# Does direct tunnelling through a two-layer gate dielectric depend on polarity when both electrodes are the same metal?

Take a capacitor with a layer of Al₂O₃ and a layer of HfO₂ between two metal electrodes of equal work function. There is no built-in field, and a given barrier has the same tunnelling probability from the left as from the right. Does the direct-tunnelling current nevertheless change in magnitude when I reverse the voltage?

If it does, which polarity carries the larger current, and how does the ratio depend on the thicknesses, barrier heights and permittivities? I would like a derivation from stated assumptions that includes the integration over the electron states, and a numerical example.

---

## Answer

The current does depend on polarity, because reversing the voltage changes the barrier itself. Call $J_{12}$ the magnitude of the current density when electrons enter layer 1 first, and $J_{21}$ its magnitude at the opposite voltage. For thick barriers and small voltage drops the WKB exponents give

$$\ln\frac{J_{12}}{J_{21}}=q\left(\frac{K_2t_2\,v_1}{f_2}-\frac{K_1t_1\,v_2}{f_1}\right),\qquad K_i=\frac{\sqrt{2m_if_i}}{\hbar}. \tag{1}$$

Here $t_i$ is the thickness of layer $i$, $f_i$ its barrier height as an energy, $m_i$ its tunnelling mass and $v_i>0$ the voltage across it, and $q>0$ is the elementary charge. The steps below derive (1), turn it into a rule for the sign, and find its first correction.

### Premises

1. **Electrostatics.** The two layers are planar and uniform, with static relative permittivities $\varepsilon_1$ and $\varepsilon_2$ along the normal. They hold no charge, and their interface carries neither charge nor a dipole layer. The electrodes are ideal metals of equal work function, so the field vanishes at zero bias.

2. **Barrier.** At zero bias the conduction-band edge of layer $i$ lies at $f_i$ above the common Fermi level. The band is parabolic and isotropic with mass $m_i$. The potential energy of an electron is this band edge shifted by the electrostatic potential, with no image term.

3. **Direct tunnelling.** The magnitude $V=v_1+v_2$ of the applied voltage satisfies $qV<\min(f_1,f_2)$. An electron at or below the cathode Fermi level is then in a classically forbidden region throughout both layers.

4. **Transmission.** Tunnelling is elastic and conserves the wave vector $\mathbf k$ parallel to the layers. The transmission probability is taken as $e^{-S}$ with unit prefactor, where $S=2\int\kappa\,dx$ is the WKB exponent and $\kappa$ is the local decay constant.

5. **Supply.** The electrodes are at zero temperature. Each provides one spin-degenerate channel for every $\mathbf k$ at each energy between the two Fermi levels.

The cathode is the negative electrode, from which the electrons start. In either polarity the total energy $E$ of an electron is measured from the cathode Fermi level, so the anode Fermi level lies at $E=-qV$.

### Step 1: how the voltage divides

With no charge in the stack, Gauss's law makes the electric displacement the same in both layers:

$$\varepsilon_1\frac{v_1}{t_1}=\varepsilon_2\frac{v_2}{t_2}.$$

Together with $v_1+v_2=V$ this gives

$$v_1=V\,\frac{\varepsilon_2t_1}{\varepsilon_2t_1+\varepsilon_1t_2},\qquad v_2=V\,\frac{\varepsilon_1t_2}{\varepsilon_2t_1+\varepsilon_1t_2}. \tag{2}$$

Since there is no built-in voltage, reversing the bias reverses both fields and leaves the magnitudes $v_1$ and $v_2$ unchanged.

### Step 2: the barrier in each polarity

Let $\varphi$ be the electrostatic potential relative to the cathode. It rises from $0$ to $V$ along the path of the electron, and the band edge in layer $i$ lies at $f_i-q\varphi$. Let $\xi$ be the fractional depth in a layer, running from 0 to 1 in the direction of travel. The field in each layer is uniform, so $\varphi$ is linear in $\xi$:

| Polarity | $\varphi$ in layer 1 | $\varphi$ in layer 2 |
|---|---|---|
| 12 (layer 1 first) | $v_1\xi$ | $v_1+v_2\xi$ |
| 21 (layer 2 first) | $v_2+v_1\xi$ | $v_2\xi$ |

Each layer is tilted by its own drop in the same way in both polarities. In addition, the layer that is crossed second is lowered as a whole by the drop across the layer that is crossed first. The integral $\int\kappa\,dx$ over a fixed barrier does not depend on the direction of travel, but the two rows of the table describe two different barriers.

### Step 3: the WKB exponents

In the forbidden region the normal wave number is $i\kappa$, so the parabolic dispersion reads

$$E=f_i-q\varphi+\frac{\hbar^2(k^2-\kappa^2)}{2m_i}.$$

Solving for $\kappa$ and using $2m_i/\hbar^2=K_i^2/f_i$ gives

$$\kappa=K_i\sqrt{1-w},\qquad w=\frac{E+q\varphi}{f_i}-\frac{k^2}{K_i^2}. \tag{3}$$

For $E\le0$, premise 3 ensures $w<1$, so $\kappa$ is real.

Suppose that a voltage $u$ has already been dropped when the electron enters layer $i$, so that $\varphi=u+v_i\xi$ inside it. Write $w_i=(E+qu)/f_i-k^2/K_i^2$ for the value of $w$ at the entrance. The layer contributes to the exponent

$$s_i(u)=2K_it_i\int_0^1\sqrt{1-w_i-\frac{qv_i}{f_i}\xi}\;d\xi=\frac{4K_it_if_i}{3qv_i}\left[(1-w_i)^{3/2}-\left(1-w_i-\frac{qv_i}{f_i}\right)^{3/2}\right]. \tag{4}$$

By the table, $u=0$ for the first layer, and for the second layer $u$ is the drop across the first. Hence

$$S_{12}=s_1(0)+s_2(v_1),\qquad S_{21}=s_2(0)+s_1(v_2). \tag{5}$$

### Step 4: expansion for small drops

Expand the square root in (3):

$$\sqrt{1-w}=1-\frac w2-\frac{w^2}{8}-\dots \tag{6}$$

We keep the linear term now and return to the quadratic one in Step 7. The mean of $\xi$ over a layer is $1/2$, so the integral in (4) becomes

$$s_i(u)\simeq2K_it_i-a_i\left(E+qu+\frac{qv_i}{2}\right)+\frac{t_i}{K_i}k^2,\qquad a_i\equiv\frac{K_it_i}{f_i}. \tag{7}$$

The coefficient $a_i$ is an inverse energy. It is the decrease of the exponent per unit lowering of the barrier of layer $i$.

Define three constants of the stack, none of which depends on polarity:

$$S_0=2(K_1t_1+K_2t_2),\qquad a=a_1+a_2,\qquad b=\frac{t_1}{K_1}+\frac{t_2}{K_2}.$$

Inserting (7) into (5) gives

$$S_{12}\simeq S_0-aE+bk^2-\frac q2(a_1v_1+a_2v_2)-qa_2v_1,$$

$$S_{21}\simeq S_0-aE+bk^2-\frac q2(a_1v_1+a_2v_2)-qa_1v_2.$$

The tilt terms $a_1v_1$ and $a_2v_2$ are common to both lines. The last terms differ, and each is the lowering of the second layer multiplied by the sensitivity of that layer. Their difference is

$$\Delta\equiv S_{21}-S_{12}=q\,(a_2v_1-a_1v_2). \tag{8}$$

Since $aV=a_1v_1+a_2v_2+a_2v_1+a_1v_2$, the two exponents can be written together as

$$S_{12},\,S_{21}\simeq S_0-a\left(E+\frac{qV}{2}\right)+bk^2\mp\frac\Delta2, \tag{9}$$

with the upper sign for polarity 12. At this order $\Delta$ is independent of $E$ and $k$: reversing the bias changes the transmission of every channel by the same factor.

### Step 5: from exponents to currents

By the Landauer formula for elastic transport, a spin-degenerate channel carries a current $(2q/h)\,e^{-S}\,dE$ in an energy interval that is filled in the cathode and empty in the anode. At zero temperature these energies are $-qV<E<0$. The number of channels per unit area is $d^2k/(2\pi)^2$, which becomes $d(k^2)/4\pi$ after integration over the direction of $\mathbf k$. Therefore

$$J=\frac{q}{2\pi h}\int_{-qV}^{0}dE\int_0^\infty d(k^2)\;e^{-S(E,k)}. \tag{10}$$

With the exponent (9) the double integral factorises into

$$\int_0^\infty e^{-bk^2}\,d(k^2)=\frac1b,\qquad\int_{-qV}^0e^{a(E+qV/2)}\,dE=\frac2a\sinh\frac{aqV}{2}.$$

The two currents are thus

$$J_{12},\,J_{21}=\frac{q\,e^{-S_0}}{\pi h\,ab}\,\sinh\!\left(\frac{aqV}{2}\right)e^{\pm\Delta/2}. \tag{11}$$

Everything in front of the last exponential is common to the two polarities and cancels in the ratio:

$$\boxed{\;\ln\frac{J_{12}}{J_{21}}=\Delta=q\left(\frac{K_2t_2\,v_1}{f_2}-\frac{K_1t_1\,v_2}{f_1}\right)\;}$$

This is (1). The energy integral was done without expanding in $aqV$, so that product need not be small.

As $V\to0$, $\Delta$ vanishes in proportion to $V$, and (11) gives the same conductance per unit area, $q^2e^{-S_0}/(2\pi hb)$, in both directions. This agrees with the equal transmission of a fixed barrier from either side. The difference $J_{12}-J_{21}$ begins at order $V^2$.

### Step 6: which polarity carries more

Substituting the drops (2) into (8) gives

$$\Delta=\frac{qV}{\varepsilon_1/t_1+\varepsilon_2/t_2}\left(\frac{\varepsilon_2K_2}{f_2}-\frac{\varepsilon_1K_1}{f_1}\right),\qquad\frac{K_i}{f_i}=\frac1\hbar\sqrt{\frac{2m_i}{f_i}}. \tag{12}$$

The factor in front of the bracket is positive, and the bracket contains no thickness. Four consequences follow at this order.

- **Sign.** The current is larger when electrons first enter the layer with the smaller value of $\varepsilon\sqrt{m/f}$. A low permittivity gives that layer a large field, and a large $\sqrt{m/f}$ makes the layer behind it sensitive to the resulting lowering.

- **Symmetric stacks.** The asymmetry vanishes when $\varepsilon_1\sqrt{m_1/f_1}=\varepsilon_2\sqrt{m_2/f_2}$, which includes two identical layers. Two layers with equal barriers and masses but different permittivities have $\Delta\ne0$.

- **Thickness ratio.** At fixed $V$ and fixed total thickness, $|\Delta|$ is largest where the convex function $\varepsilon_1/t_1+\varepsilon_2/t_2$ is smallest. Setting its derivative to zero gives $\varepsilon_1/t_1^2=\varepsilon_2/t_2^2$, that is, $t_1/t_2=\sqrt{\varepsilon_1/\varepsilon_2}$.

- **Injected charge.** At constant voltage the time needed to pass a given charge per unit area is inversely proportional to $J$. The time in polarity 12 is therefore $e^{-\Delta}$ times that in polarity 21.

### Step 7: range of validity and first correction

The quadratic term in (6) changes each exponent from its linear form (9) by $-R$, where

$$R=\sum_{i=1,2}\frac{K_it_i}{4}\int_0^1w^2\,d\xi. \tag{13}$$

The quantity $w$ has a voltage part and a transverse part. Because $-qV\le E\le0$ and $0\le\varphi\le V$, the voltage part is at most $qV/f_i$ in magnitude. The weight $e^{-bk^2}$ gives a mean $\langle k^2\rangle=1/b$, so the transverse part is of order $1/(bK_i^2)$, which is less than $1/(K_it_i)$ because $b>t_i/K_i$. Both $w$ and $R$ are therefore small for the channels that carry the current if, in each layer,

$$\frac{qV}{f_i}\ll1,\qquad K_it_i\gg1,\qquad\frac{K_it_i}{4}\left(\frac{qV}{f_i}\right)^2\ll1. \tag{14}$$

Premises 1 to 5 and the conditions (14) are the range of validity of (1) and (11).

To first order in $R$, the factor $e^R$ in the integrand of (10) adds $\langle R\rangle$ to $\ln J$. The average is taken with the weight $e^{aE-bk^2}$, which is the same in both polarities. The correction to the logarithm of the ratio is thus $\langle R_{12}-R_{21}\rangle$.

Consider layer 2. At each $\xi$, its $w$ in polarity 12 exceeds its $w$ in polarity 21 by $d=qv_1/f_2$. In polarity 21 the mean of $w$ over the layer is $\bar w=(E+qv_2/2)/f_2-k^2/K_2^2$. The contribution of this layer to $R_{12}-R_{21}$ is then

$$\frac{K_2t_2}{4}\,d\,(2\bar w+d)=qa_2v_1\left[\frac{2E+qV}{4f_2}-\frac{k^2}{2K_2^2}\right].$$

Layer 1 contributes the same expression with the indices exchanged and the opposite sign.

The average of $k^2$ is $1/b$. The average of $E+qV/2$ is the logarithmic derivative, with respect to $a$, of the energy integral in Step 5, which gives

$$\eta\equiv\langle2E+qV\rangle=qV\coth\frac{aqV}{2}-\frac2a.$$

The weight increases with $E$, so the mean energy lies in the upper half of the window and $0<\eta<qV$. The corrected ratio is

$$\ln\frac{J_{12}}{J_{21}}\simeq qa_2v_1(1+c_2)-qa_1v_2(1+c_1),\qquad c_i=\frac{\eta}{4f_i}-\frac{1}{2bK_i^2}. \tag{15}$$

Each of the two terms of (1) acquires a relative correction smaller in magnitude than $qV/4f_i+1/(2bK_i^2)$. The transverse part of $c_i$ stays finite as $V\to0$ and falls as the layers are made thicker. The sign rule of Step 6 survives this correction whenever $|\Delta|$ exceeds $qa_2v_1|c_2|+qa_1v_2|c_1|$.

### Numerical illustration: a model Al₂O₃/HfO₂ stack

Let layer 1 be Al₂O₃ of thickness 1 nm, taken as corundum with its $c$ axis normal to the electrodes. Its static permittivity along that axis is $\varepsilon_1$ = 11.614 (compiled value, Stokey 2021). For this layer assume a barrier $f_1$ = 3 eV and a mass of 0.3 electron masses.

Layer 2, of thickness 3 nm, stands for HfO₂, with assumed values $\varepsilon_2$ = 20, $f_2$ = 1.5 eV and a mass of 0.2 electron masses. The results rest on these assumed parameters and belong to the model stack.

At $V$ = 0.4 V the quantities for the two layers are:

| Quantity | Layer 1 | Layer 2 |
|---|---|---|
| $v_i$ (V) | 0.146 | 0.254 |
| $K_i$ (nm⁻¹) | 4.86 | 2.81 |
| $K_it_i$ | 4.86 | 8.42 |
| $a_i$ (eV⁻¹) | 1.62 | 5.61 |
| $\varepsilon_iK_i/f_i$ (nm⁻¹ eV⁻¹) | 18.8 | 37.4 |
| $qV/f_i$ | 0.133 | 0.267 |
| $(K_it_i/4)(qV/f_i)^2$ | 0.022 | 0.15 |

Layer 1 has the smaller $\varepsilon_iK_i/f_i$, so by (12) injection from the Al₂O₃ side carries the larger current. The two terms of (1) are $qa_2v_1$ = 0.819 and $qa_1v_2$ = 0.412. Their difference is $\Delta$ = 0.407, which gives $J_{12}/J_{21}$ = 1.50.

With $S_0$ = 26.6, $a$ = 7.23 eV⁻¹ and $b$ = 1.27 nm², equation (11) gives $J_{12}$ = 9.63 × 10⁻⁴ A/cm² and $J_{21}$ = 6.41 × 10⁻⁴ A/cm². The corrections in (15) are $c_1$ = −0.0024 and $c_2$ = −0.021.

The last table compares three evaluations of $\ln(J_{12}/J_{21})$ for this stack. Its final column comes from integrating (10) numerically with the unexpanded exponents (4) and (5).

| $V$ (V) | Leading result (1) | Corrected result (15) | Numerical integral (10) |
|---|---|---|---|
| 0.1 | 0.102 | 0.0936 | 0.0942 |
| 0.2 | 0.203 | 0.189 | 0.190 |
| 0.4 | 0.407 | 0.390 | 0.393 |

At all three voltages the leading result lies above the numerical value by less than a tenth of that value, and the corrected result agrees with it to within 2 percent. At 0.4 V the numerical integral gives $J_{12}/J_{21}$ = 1.48, with the larger current flowing when the electrons enter the Al₂O₃ layer first.

The curves of the leading result (12) against $\varepsilon_2$, drawn for three Al₂O₃ thicknesses, all cross zero at the same permittivity, $\varepsilon_2$ = 10.1, where $\varepsilon_2K_2/f_2=\varepsilon_1K_1/f_1$. Here $V$ = 0.4 V and $t_2$ = 3 nm, and $\varepsilon_1$, the barriers and the masses are those of the model stack. Above the crossing, as for the assumed $\varepsilon_2$ = 20, injection from the Al₂O₃ side carries the larger current, and below it injection from layer 2 does; a thicker Al₂O₃ layer increases $|\Delta|$ but leaves its sign unchanged.

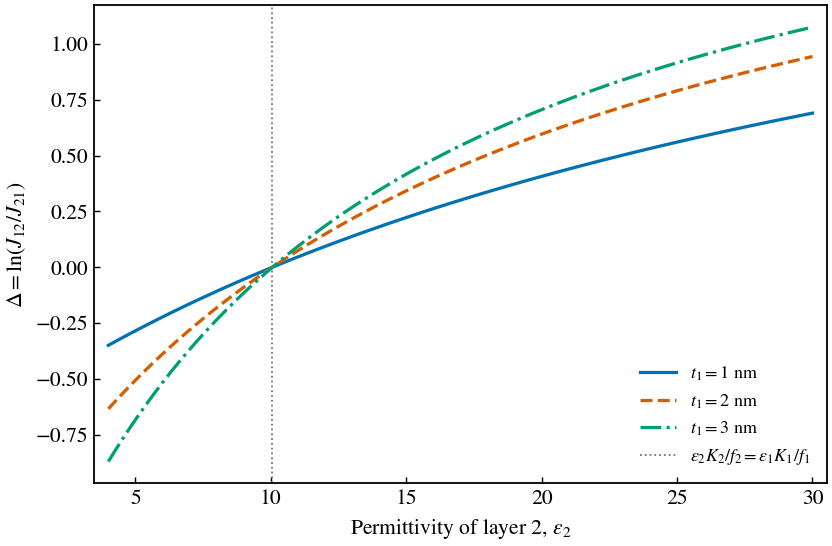

